# Momenta in hybrid MC/MD exchange and swap moves: limits and scaling

## 1. Premises

- Classical point particles in three dimensions, with species $\alpha$ of mass $m_\alpha$. The energy is $H=K+U$, with $U$ independent of the momenta. Total momentum is unconstrained, and $\beta=1/k_BT$.
- The target is the grand-canonical weight of an unordered set of particles,
$$\Pi\propto e^{-\beta H}\prod_j e^{\beta\mu_{\alpha_j}}\frac{d^3q_j\,d^3p_j}{h^3}.$$
- Activities are $z_\alpha=e^{\beta\mu_\alpha}/\Lambda_\alpha^3$, with $\Lambda_\alpha=h/\sqrt{2\pi m_\alpha k_BT}$.
- A Monte Carlo (MC) move and its reverse are attempted equally often. Particles are picked uniformly, without regard to momentum.
- Moves are accepted with probability $\min(1,R)$. Here $R$ is the ratio of target weights, times the ratio of reverse to forward proposal densities, times the Jacobian of any deterministic map. This gives detailed balance.

Molecular dynamics (MD) under $H$ conserves energy and phase volume (Liouville), so it preserves $\Pi$. So does a reversible, volume-preserving integrator whose trajectory is accepted with $\min(1,e^{-\beta\Delta H})$, with momenta reversed on rejection. A product of operations that each preserve $\Pi$ preserves $\Pi$. MD and MC may therefore alternate on any schedule that is independent of the state.

In a dual-control-volume run, two regions of a pore exchange particles at their own activities. Equal activities give one invariant $\Pi$, the case of Sections 2–7. Unequal activities drive a flux, treated in Section 8.

**Setting.** The process gases methane and hydrogen permeate a model slit in a carbon hard mask at 300 K. Each molecule is one point mass: 2.016 amu for H₂, 16.043 amu for CH₄ and 20.067 amu for CD₄.

## 2. The acceptance rules

**Insertion.** Place a particle uniformly in a control volume $V_c$ that holds $N$ of its species. Draw its momentum from a density $g(\mathbf p)$. Then
$$R=\frac{e^{\beta\mu}V_c}{(N+1)h^3}\,\frac{e^{-\beta\Delta U-\beta p^2/2m}}{g(\mathbf p)}=R_0w,$$
$$R_0=\frac{zV_c}{N+1}e^{-\beta\Delta U},\qquad w=\frac{g_M(\mathbf p)}{g(\mathbf p)},$$
where $g_M=(2\pi mk_BT)^{-3/2}e^{-\beta p^2/2m}$. The reverse deletion has ratio $1/R$. Maxwell-drawn momenta give $w=1$: the configurational grand-canonical rule is unchanged.

**Identity change $1\to2$.** Keep the position, let $r=m_2/m_1$, and map $\mathbf p'=r^a\mathbf p$. The Jacobian is $r^{3a}$. The reduced kinetic energy $x=\beta p^2/2m_1$ becomes $\lambda x$, with $\lambda=r^{2a-1}$. Hence
$$R=\frac{N_1}{N_2+1}\,e^{\beta(\mu_2-\mu_1)-\beta\Delta U}\,r^{3a}e^{-(\lambda-1)x}.$$
Substitute $e^{\beta(\mu_2-\mu_1)}=(z_2/z_1)\,r^{-3/2}$. Again $R=R_0w$, now with
$$R_0=\frac{N_1z_2}{(N_2+1)z_1}e^{-\beta\Delta U},\qquad w=\lambda^{3/2}e^{-(\lambda-1)x}.$$

| Rule | $a$ | Jacobian | $\beta\Delta K$ | $\lambda$ |
|---|---|---|---|---|
| keep momentum | $0$ | $1$ | $(1/r-1)x$ | $1/r$ |
| rescale | $1/2$ | $r^{3/2}$ | $0$ | $1$ |
| keep velocity | $1$ | $r^3$ | $(r-1)x$ | $r$ |

For rescaling, $w=1$: the Jacobian is the factor that turns chemical potentials into activities.

**Pair swap.** Two unlike particles exchange identities at fixed positions. The Jacobians $r^{3a}$ and $r^{-3a}$ cancel, as do the chemical potentials:
$$R_0=e^{-\beta\Delta U},\qquad w=e^{-(\lambda-1)(x_1-x_2/\lambda)}.$$
Rescaling again gives $w=1$.

**Omitted factors.** Dropping $r^{3a}$ from an identity change is equivalent to lowering $\mu_2-\mu_1$ by $3a\,k_BT\ln r$. An ideal mixture whose composition changes only by these moves, with momenta redrawn from the Maxwellian between them, then has $\langle N_2\rangle/\langle N_1\rangle$ multiplied by $r^{-3a}$, or by $1-3a\ln r$ to first order in $\ln r$.

For H₂ → CH₄ the shift is 80.4 meV with rescaling and 161 meV with kept velocity. The composition ratio is divided by 22.4 and 504, respectively. Keeping the velocity but accepting with $R_0$ turns Maxwellian H₂ into CH₄ at the kinetic temperature $rT$, here 2390 K.

## 3. Dimensionless groups

Measure energies in $k_BT$ and velocities in $v_T=\sqrt{k_BT/m}$. The activities absorb $h$ and $\mu$. Five groups organise the limits.

| Group | Meaning |
|---|---|
| $\epsilon=\lvert\ln\lambda\rvert$ | mass mismatch left by the map |
| $R_0$ | configurational ratio |
| $\kappa=3n/2$ | half the number of momentum components when $n$ particles change at once |
| $M=u/v_T$ | drift $u$ added to inserted particles |
| $D=2\nu\ell/(N_0v_T)$ | attempt rate $\nu$ against transit through a control volume of length $\ell$, with $N_0=zV_c$ |

For $n$ simultaneous changes $1\to2$, the total reduced kinetic energy and its factor $w$ obey
$$\rho(x)=\frac{x^{\kappa-1}e^{-x}}{\Gamma(\kappa)},\qquad w=\lambda^\kappa e^{-(\lambda-1)x}.$$
Under $\Pi$, $x$ is independent of the positions, and so of $R_0$. Since $\rho(x)w(x)=\lambda\rho(\lambda x)$, the mean of $w$ is 1. The function $\min(1,R_0w)$ is concave in $w$, so Jensen's inequality bounds the momentum-averaged acceptance:
$$P=\langle\min(1,R_0w)\rangle\le\min(1,R_0).$$
Rescaling attains this bound. Insertions with $g>0$ for all momenta also have $\langle w\rangle=1$, and Maxwell drawing attains the bound for them.

For $\lambda>1$, $R$ exceeds 1 below
$$x_*=\frac{\ln R_0+\kappa\epsilon}{\lambda-1}.$$
Let $Q(\kappa,x)=\int_x^\infty\rho\,dx'$. For $x_*\ge0$, splitting the average at $x_*$ gives
$$P=1-Q(\kappa,x_*)+R_0\,Q(\kappa,\lambda x_*).\tag{1}$$
The substitution $x'=\lambda x$ gives $P(R_0,\lambda)=R_0P(1/R_0,1/\lambda)$, which covers $\lambda<1$. At $R_0=1$, keeping momentum and keeping velocity thus have equal acceptance.

## 4. Mass ratio, at $R_0=1$

**Single change.** With $y=\ln x$, Eq. (1) becomes
$$1-P=\int_{y_0-\epsilon/2}^{y_0+\epsilon/2}\frac{e^{\kappa y-e^y}}{\Gamma(\kappa)}\,dy,\qquad y_0=\ln\frac{\kappa\epsilon}{2\sinh(\epsilon/2)}.\tag{2}$$

*Small $\epsilon$.* The integrand peaks at $y=\ln\kappa$, with height $c_\kappa=\kappa^\kappa e^{-\kappa}/\Gamma(\kappa)$ and second derivative $-\kappa c_\kappa$. The centre $y_0\simeq\ln\kappa-\epsilon^2/24$ is displaced from the peak, which first contributes at order $\epsilon^5$. So
$$P=1-c_\kappa\epsilon\left[1-\frac{\kappa\epsilon^2}{24}+O(\epsilon^4)\right].$$
The loss is linear in the mismatch, with slope $c_{3/2}$ = 0.463.

*Large $\epsilon$.* Now $x_*\simeq\kappa\epsilon e^{-\epsilon}$ is small and $\lambda x_*\simeq\kappa\epsilon$ is large. Use $1-Q\simeq x^\kappa/\Gamma(\kappa+1)$ at the first argument and $Q\simeq\rho(x)$ at the second:
$$P=\frac{(\kappa\epsilon)^\kappa e^{-\kappa\epsilon}}{\Gamma(\kappa+1)}\left[1+\frac1\epsilon+O(\epsilon^{-2})\right].$$

**Pair swap.** Take $\lambda>1$. By detailed balance, the accepted weight with $w<1$ equals the probability of $w>1$ in the reverse swap. Hence $P=2\,\mathrm{Prob}(x_1/x_2<1/\lambda)$.

Put $\tan^2\theta=x_1/x_2$. For two independent energies with $\kappa=3/2$, the angle has density $(2/\pi)(1-\cos4\theta)$ on $[0,\pi/2]$. Therefore
$$P_{\rm pair}=\frac{4\theta_*-\sin4\theta_*}{\pi},\qquad\theta_*=\arctan e^{-\epsilon/2}.$$
Expanding about $\theta_*=\pi/4$ and about $\theta_*=0$ gives
$$P_{\rm pair}\simeq1-\frac{2\epsilon}{\pi}\left(1-\frac{\epsilon^2}{8}\right),\qquad P_{\rm pair}\simeq\frac{32}{3\pi}e^{-3\epsilon/2}\left(1-\frac95e^{-\epsilon}\right).$$

**Crossover.** With kept velocity, the acceptance falls to 1/2 at a mass ratio of 3.23 for a single change and 2.36 for a pair swap. The two conversions below lie on opposite sides of both crossovers.

| Kept velocity | CH₄ → CD₄ | H₂ → CH₄ |
|---|---|---|
| $\epsilon$ | 0.224 | 2.07 |
| limiting form used | small $\epsilon$ | large $\epsilon$ |
| single change, Eq. (1) | 0.897 | 0.241 |
| single change, limiting form | 0.897 | 0.273 |
| pair swap, closed form | 0.858 | 0.122 |
| pair swap, limiting form | 0.858 | 0.117 |

With rescaling, each of these acceptances is 1.

The mass ratio $r=e^\epsilon$ is varied in the plot, which shows the acceptance with kept velocity at $R_0=1$ for a single change, with its two limiting forms, and for a pair swap. Both exact curves fall from 1 and pass 1/2 between the two marked conversions, the pair swap first. The small-$\epsilon$ form follows the single change closely as far as its crossover at $r$ = 3.23, while the large-$\epsilon$ form still lies above the exact curve at H₂ → CH₄.

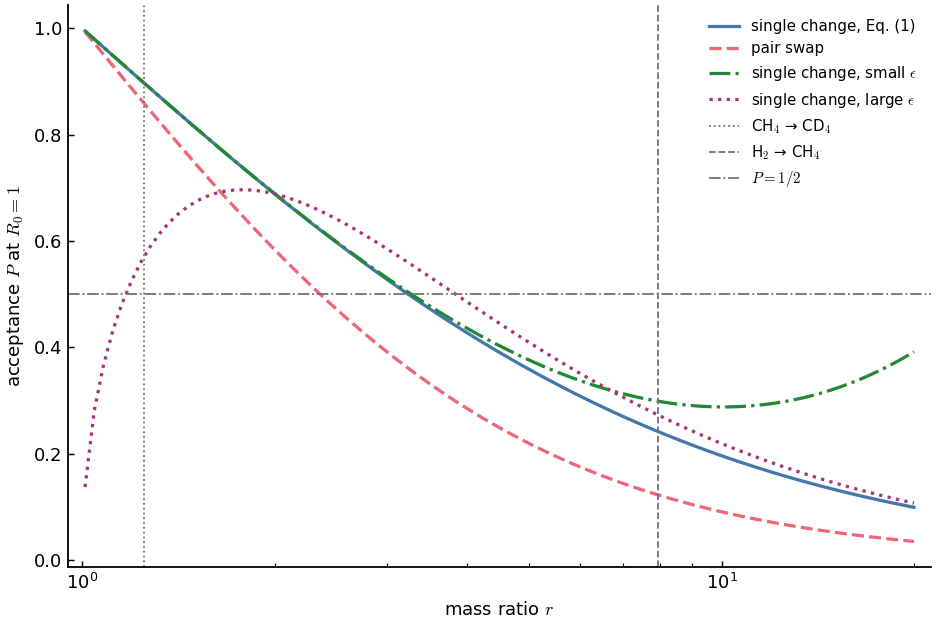

## 5. Configurational ratio, at $\lambda>1$

*Small $R_0$.* Since $w\le\lambda^\kappa$, the ratio $R$ stays at or below 1 whenever $R_0\le\lambda^{-\kappa}$. Then $P=R_0\langle w\rangle=R_0$, with no correction. In this range keeping the velocity costs nothing against rescaling.

*Large $R_0$.* Insert $Q\simeq\rho(x)[1+(\kappa-1)/x]$ into Eq. (1) and use $R_0w(x_*)=1$:
$$1-P=\rho(x_*)\left(1-\frac1\lambda\right)\left[1+\frac{(\kappa-1)(1+1/\lambda)}{x_*}+O(x_*^{-2})\right].$$
Rejection decays as $R_0^{-1/(\lambda-1)}$ times a power of $\ln R_0$. With rescaling it vanishes for all $R_0\ge1$.

*Crossovers.* The lower one is $R_0=\lambda^{-\kappa}$. Define the upper one by $x_*=\langle x\rangle=\kappa$, which gives $\ln R_0=\kappa(\lambda-1-\epsilon)$. For a single H₂ → CH₄ change with kept velocity, they lie at $R_0$ = 0.0445 and 1520.

## 6. Number of particles changed, at $R_0=1$

The small end, $n=1$, is Section 4. For large $\kappa$, hold $s=\epsilon\sqrt\kappa$ fixed and put $t=\sqrt\kappa\,(y-\ln\kappa)$ in Eq. (2). Stirling's series turns the integrand into
$$\frac{e^{-t^2/2}}{\sqrt{2\pi}}\left[1-\frac{t^3}{6\sqrt\kappa}+\frac1\kappa\left(\frac{t^6}{72}-\frac{t^4}{24}-\frac1{12}\right)+\dots\right].$$
The interval has width $s$ and centre $-s^2/(24\sqrt\kappa)$ to leading order. Integrating through order $1/\kappa$ gives
$$P\simeq G(s)+\frac{s(12+s^2)\,e^{-s^2/8}}{144\sqrt{2\pi}\,\kappa},\qquad G(s)=\operatorname{erfc}\frac{s}{\sqrt8}.$$

The crossover $G=1/2$ lies at $s_{1/2}$ = 1.35. To leading order, the block size at half acceptance is $n=\tfrac23(s_{1/2}/\epsilon)^2$. For CH₄ → CD₄ with kept velocity this is about 24 molecules. Rescaling has $s=0$ at any $n$.

## 7. Drift of inserted particles

Draw $\mathbf p$ from a Maxwellian displaced by $m\mathbf u$, while the target stays at rest. Along $\mathbf u$, write $p=mv_T(M+\xi)$, with $\xi$ a standard normal variable. Then
$$w=\frac{g_M}{g}=e^{-M\xi-M^2/2}.$$
At $R_0=1$, split the average at $\xi=-M/2$. Each part contributes $G(M)/2$, so $P=G(M)$. The expansions of erfc at small and large $M$ give
$$P\simeq1-\frac{M}{\sqrt{2\pi}}\left(1-\frac{M^2}{24}\right),\qquad P\simeq\sqrt{\frac8\pi}\,\frac{e^{-M^2/8}}{M}\left(1-\frac4{M^2}\right).$$

For methane $v_T$ = 394 m/s, so the crossover $M=s_{1/2}$ is at a drift of 532 m/s. An assumed drift of 20 m/s gives $M$ = 0.0507 and $P$ = 0.980.

Omitting $w$ gives the rule for the kinetic energy $\sum_j(\mathbf p_j-m_j\mathbf u)^2/2m_j$. The exchange moves then preserve the displaced Maxwellian.

## 8. Exchange rate against transit

**Assumed model.**

- Molecules do not interact. The slit walls are smooth and hard, so axial speed is conserved.
- The source volume is a section of the slit, of length $\ell$ and cross-section $S$, closed at the back by a reflecting wall.
- The sink removes every molecule that reaches it.
- For each species, Maxwell insertions and deletions are each attempted at Poisson rate $\nu$. There are no identity changes.
- $N_0\to\infty$ at fixed $D$.

For $N+1\le N_0$, every insertion is accepted. Each molecule is deleted at the rate $\omega=\nu\,(1/N)(N/N_0)=\nu/N_0$. Along a trajectory in the source, the one-particle density therefore obeys
$$\frac{df}{dt}=\omega\,(zg_M-f).$$

Nothing returns from the sink, so $f=0$ for inward motion at the mouth. A trajectory of axial speed $\xi v_T$ leaves again after a path $2\ell$, carrying $f=zg_M(1-e^{-D/\xi})$. Fast molecules are thus depleted although every insertion is Maxwellian. The steady flux is
$$J=\frac{zSv_T}{\sqrt{2\pi}}\,\eta(D),\qquad\eta=\int_0^\infty\xi\,e^{-\xi^2/2}\left(1-e^{-D/\xi}\right)d\xi.$$

Write $\langle N\rangle=N_0(1-\delta)$. The particle balance $\nu\delta=J$ gives $\delta=\sqrt{2/\pi}\,\eta/D>0$. Independent molecules from a Poisson source make $N$ Poisson distributed. Its mean lies $\delta\sqrt{N_0/(1-\delta)}$ standard deviations below $N_0$, so the condition $N+1\le N_0$ holds in the stated limit.

*Small $D$.* Here $\eta(0)=0$, $\eta'(0)=\sqrt{\pi/2}$ and $\eta''=-\int_0^\infty e^{-\xi^2/2-D/\xi}\,d\xi/\xi$. Splitting this integral at $D\ll\xi\ll1$ gives $\eta''\simeq\ln D+(3\gamma_E-\ln2)/2$, with $\gamma_E$ Euler's constant. Integrate twice:
$$\eta\simeq\sqrt{\frac\pi2}\,D-\frac{D^2}{2}\left[\ln\frac1D+\frac{3+\ln2-3\gamma_E}{2}\right].$$
The leading term is $J=\nu$: the flux equals the attempt rate, whatever the mass.

*Large $D$.* The exponent $\xi^2/2+D/\xi$ has its minimum at $\xi=D^{1/3}$, with second derivative 3. Laplace's method gives
$$1-\eta\simeq\sqrt{\frac{2\pi}{3}}\,D^{1/3}\exp\left(-\tfrac32D^{2/3}\right).$$
The flux tends to the effusion value, which is independent of $\nu$.

*Crossover.* The two leading forms meet at $D=\sqrt{2/\pi}$.

**Numbers.** Assume $\ell$ = 5 nm and $N_0$ = 5000 for each gas, with a common $\nu$. The crossover for methane is then at $\nu$ = 157 ps⁻¹. Since $D\propto\sqrt m$, the selectivity is
$$\frac{J_{\mathrm{H_2}}}{J_{\mathrm{CH_4}}}=\sqrt r\,\frac{\eta(D/\sqrt r)}{\eta(D)},$$
where $D$ refers to methane and $r$ is the CH₄/H₂ mass ratio.

| $D$ | $\nu$ (ps⁻¹) | $\eta$, CH₄ | $\eta$, H₂ | Selectivity |
|---|---|---|---|---|
| 0.1 | 19.7 | 0.109 | 0.0417 | 1.08 |
| 1 | 197 | 0.600 | 0.309 | 1.45 |
| 10 | 1970 | 0.997 | 0.925 | 2.62 |

In the last row methane has $\delta$ = 0.0795, which puts its mean occupancy 5.9 standard deviations below $N_0$.

The model's selectivity tends to 1 at small $D$ and to $\sqrt r$ = 2.82 at large $D$. Reaching the second limit requires $D/\sqrt r\gg1$, so the lighter gas sets the attempt rate: $\nu\gg N_0v_{T,\mathrm{H_2}}/2\ell$.